\section*{Power-law mobility from an exponential conduction-band tail}

The channel is n-type hydrogenated amorphous silicon under a thin nitride gate. I want the free sheet charge $Q_f$ as a function of the total induced sheet charge $Q$, then the mobility and the saturation current. Both routes start from the same model.

\subsection*{Model and conventions}

Depth $x$ runs from the nitride interface, $x=0$, into a half-infinite film of permittivity $\varepsilon$. Here $q>0$ is the elementary charge, and $Q$ and $Q_f$ are magnitudes of electron charge per area. The local potential is $\phi(x)=[E_F-E_c(x)]/q$, with $E_F$ flat in depth. The tail below $E_c$ is
\begin{equation}
g(E)=\frac{N_t}{kT_0}\,e^{(E-E_c)/kT_0},\qquad r\equiv \frac{T_0}{T}>1 .
\end{equation}
I fill it with the Fermi function and continue the exponential above $E_c$. With $z=(E-E_F)/kT$ the trapped density is
\begin{equation}
n=\frac{N_t}{r}\,e^{q\phi/kT_0}\int_{-\infty}^{\infty}\frac{e^{z/r}}{1+e^{z}}\,dz
=N_*\,e^{\phi/v_0},
\end{equation}
\begin{equation}
N_*=N_t\,\frac{\pi/r}{\sin(\pi/r)},\qquad v_0=\frac{kT_0}{q}.
\end{equation}
The integral equals $\pi/\sin(\pi/r)$ and converges because $r>1$. Free electrons follow Boltzmann statistics with effective density $N_c$:
\begin{equation}
n_f=N_c\,e^{q\phi/kT}=N_c\left(\frac{n}{N_*}\right)^{r}.
\label{free}
\end{equation}
I keep trapped charge alone in Poisson's equation:
\begin{equation}
\phi''=\frac{q n}{\varepsilon}=\frac{qN_*}{\varepsilon}\,e^{\phi/v_0},\qquad \phi'\to 0,\quad n\to0\quad (x\to\infty).
\label{poisson}
\end{equation}
Integrating over depth gives $Q=-\varepsilon\phi'(0)$.

For the device, let $C$ be the nitride capacitance per area and $U=V_G-V_T$. I first take $V_T$ as constant, so that $Q=CU$ at the source. The free electrons have a constant mobility $\mu_0$, and the effective mobility is $\mu_{\rm eff}=\mu_0Q_f/Q$.

\subsection*{Route A: first integral, then integration over potential}

I write $F=-\phi'>0$ and multiply Eq.~(\ref{poisson}) by $\phi'$. Integrating from the deep film, where $F=0$ and $n=0$, gives
\begin{equation}
\frac{F^2}{2}=\frac{q}{\varepsilon}\int_{-\infty}^{\phi}n\,d\phi'=\frac{kT_0\,n}{\varepsilon}.
\end{equation}
Here the primed $\phi$ under the integral is a dummy variable. At the interface, with $n=n_s$,
\begin{equation}
Q^2=\varepsilon^2F(0)^2=2\varepsilon kT_0\,n_s .
\end{equation}
Since $F>0$, I can replace depth by potential, $dx=-d\phi/F$, and then potential by density, $d\phi=v_0\,dn/n$:
\begin{equation}
Q_f=q\int_{-\infty}^{\phi_s}\frac{n_f}{F}\,d\phi
=\frac{N_c}{N_*^{r}}\sqrt{\frac{\varepsilon kT_0}{2}}\int_0^{n_s}n^{\,r-3/2}\,dn
=\frac{N_c}{N_*^{r}}\,\frac{\sqrt{2\varepsilon kT_0}}{2r-1}\,n_s^{\,r-1/2}.
\end{equation}
I define $Q_*=\sqrt{2\varepsilon kT_0N_*}$, so that $n_s/N_*=(Q/Q_*)^2$. Then
\begin{equation}
Q_f=\frac{N_c}{N_*}\,\frac{Q_*}{2r-1}\left(\frac{Q}{Q_*}\right)^{2r-1}.
\label{main}
\end{equation}
Dividing by $Q$ and setting $Q=CU$,
\begin{equation}
\mu_{\rm eff}=\frac{\mu_0N_c}{(2r-1)N_*}\left(\frac{CU}{Q_*}\right)^{2r-2}
\propto (V_G-V_T)^{2T_0/T-2}.
\label{mob}
\end{equation}
The mobility taken from the slope of sheet conductance, $\mu_{\rm FE}=C^{-1}d(\mu_0Q_f)/dV_G$, is $(2r-1)\mu_{\rm eff}$. It has the same exponent and a different prefactor.

For a channel of width $W$ and length $L$ I use the gradual-channel approximation. At channel voltage $V$ the charge is $C(U-V)$. I fix the saturation current at the value reached when the drain-end charge vanishes, $V=U$:
\begin{equation}
I_{\rm sat}=\frac{W}{L}\int_0^{U}\mu_0Q_f\bigl(C(U-V)\bigr)\,dV
=\frac{W}{L}\,\frac{\mu_{\rm eff}(U)\,C\,U^2}{2r}\propto (V_G-V_T)^{2T_0/T}.
\label{sat}
\end{equation}

\subsection*{Route B: scaling symmetry in real space}

Now I use no first integral. Suppose $\phi(x)$ solves Eq.~(\ref{poisson}). For any $s>0$ I form
\begin{equation}
\phi_{[s]}(x)=\phi(sx)+2v_0\ln s .
\end{equation}
Its second derivative is $s^2\phi''(sx)$, and $e^{\phi_{[s]}/v_0}=s^2e^{\phi(sx)/v_0}$. So $\phi_{[s]}$ solves the same equation with the same conditions at infinity. The charges transform as
\begin{equation}
Q\to sQ,\qquad n_f(x)\to s^{2r}n_f(sx),\qquad Q_f\to s^{2r-1}Q_f .
\label{scale}
\end{equation}
The last step follows from $\int_0^\infty n_f(sx)\,dx=s^{-1}\int_0^\infty n_f(x)\,dx$.

To read this as a law $Q_f(Q)$ I need one profile per $Q$. Let two solutions have the same $Q$, and let $w$ be their difference, so $w'(0)=0$. If $w(0)>0$, then $w''>0$ as long as $w>0$, because $n$ increases with $\phi$. Hence $w'$ becomes positive and keeps growing, which contradicts $w'\to0$. Exchanging the two solutions excludes $w(0)<0$. With $w(0)=w'(0)=0$ the solutions coincide.

One reference profile fixes the constant. I try
\begin{equation}
\phi_1=-2v_0\ln\!\left(1+\frac{x}{\ell}\right),\qquad \ell=\sqrt{\frac{2\varepsilon v_0}{qN_*}} .
\end{equation}
Then $\phi_1''=(2v_0/\ell^2)(1+x/\ell)^{-2}=(qN_*/\varepsilon)e^{\phi_1/v_0}$, as required. Its charges are
\begin{equation}
Q_1=\frac{2\varepsilon v_0}{\ell}=qN_*\ell=Q_*,\qquad
Q_{f1}=qN_c\int_0^\infty\!\left(1+\frac{x}{\ell}\right)^{-2r}dx=\frac{qN_c\ell}{2r-1}=\frac{N_c}{N_*}\frac{Q_*}{2r-1}.
\end{equation}
This profile serves as a mathematical reference for the continued tail. Setting $s=Q/Q_*$ in Eq.~(\ref{scale}) reproduces Eq.~(\ref{main}), prefactor included.

The device laws follow by scaling too. Under $U\to sU$ the source charge scales as $s$, so $\mu_{\rm eff}\propto Q_f/Q$ scales as $s^{2r-2}$. In the current integral I also put $V\to sV$. The integrand gains $s^{2r-1}$ and $dV$ gains $s$, so $I_{\rm sat}$ scales as $s^{2r}$.

\subsection*{The thin gate at low voltage}

The law in $Q$ does not contain $C$. The law in $V_G$ needs a constant $V_T$, and I can test that. With a constant $V_c$ for work function and fixed charge,
\begin{equation}
V_G-V_c-V=\frac{Q}{C}+\phi_s,\qquad \phi_s=2v_0\ln\frac{Q}{Q_*}.
\end{equation}
I choose $V_T$ so that $Q=CU$ holds at the working point. Differentiating at the source, $V=0$, gives the local exponent there:
\begin{equation}
\frac{d\ln\mu_{\rm eff}}{d\ln(V_G-V_T)}=\frac{2r-2}{1+2v_0/U}.
\end{equation}
Along the channel $dV=-(1/C+2v_0/Q)\,dQ$. Integrating down to zero drain-end charge multiplies Eq.~(\ref{sat}), at the same source charge, by
\begin{equation}
1+\frac{4r\,v_0}{(2r-1)U}.
\end{equation}
The pure power laws in $V_G-V_T$ are therefore the limit $U\gg 2v_0$.

The local mobility exponent $d\ln\mu_{\rm eff}/d\ln(V_G-V_T)$ at the source is plotted against $U$ for $T=$ 300 K and an assumed $T_0=$ 450 K. At $U=2v_0=$ 0.0776 V it is half the constant-$V_T$ value of 1.00, and it approaches that value from below as $U$ grows.

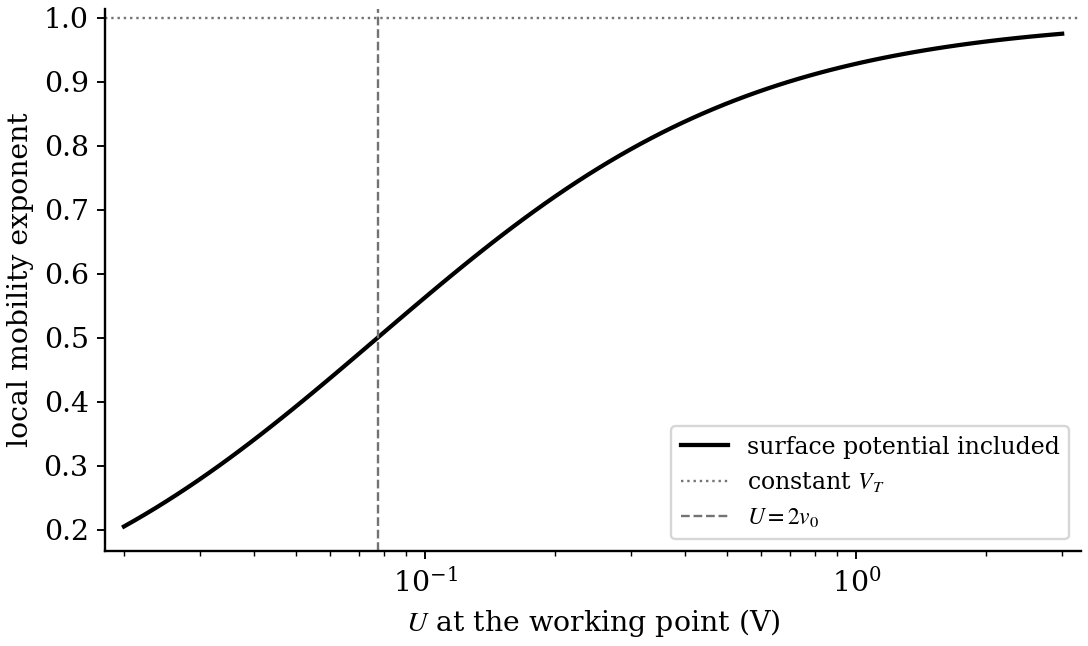

For numbers I take 30 nm of nitride, $U=$ 1 V, $T=$ 300 K and $W/L=$ 10. The assumed model parameters are $T_0=$ 450 K, $N_t=$ 0.1 nm$^{-3}$, $N_c=$ 0.05 nm$^{-3}$, $\mu_0=$ 10 cm$^2$/(V\,s), and relative permittivities 12 (film) and 7 (nitride). The model then gives:
\begin{itemize}
\item $C=$ 0.207 $\mu$F/cm$^2$ and $\mu_{\rm eff}=$ 0.120 cm$^2$/(V\,s);
\item $I_{\rm sat}=$ 82.3 nA from Eq.~(\ref{sat}), to be multiplied by 1.12 for the moving surface potential;
\item a mobility exponent of 1.00 at constant $V_T$, and a local exponent of 0.93 with the surface potential included.
\end{itemize}

\subsection*{What each route assumes}

\textbf{Both routes.} They share the exponential tail with $T_0>T$, a flat $E_F$ in depth, Boltzmann free electrons, constant $\mu_0$, and a half-infinite film without other charge. Two approximations can be sized at the interface of the worked case:
\begin{itemize}
\item Free charge left out of Poisson's equation: $n_f/n=(2r-1)Q_f/Q$, which is 2.4\%.
\item Tail continued above $E_c$: the part of the occupation integral with $E>E_c$ supplies 9.6\% of $n$.
\end{itemize}
Half the trapped charge lies within $2\varepsilon v_0/Q=$ 3.99 nm of the nitride, by the profile of Route B. The device laws add the gradual channel and, in their pure form, constant $V_T$.

\textbf{Route A.} It needs $F$ and $n$ to vanish together deep in the film, which fixes the integration constant, and $F>0$, which lets potential replace depth. Its first integral works for any integrable $n(\phi)$; the exponential form enters when I evaluate the integrals.

\textbf{Route B.} It needs the exponential form from the start, because a shift of $\phi$ must multiply $n$ and $n_f$ by constants. It also needs a film without a thickness of its own, since rescaling $x$ would change that thickness. Uniqueness rests on $n$ increasing with $\phi$, and the prefactor rests on the reference profile.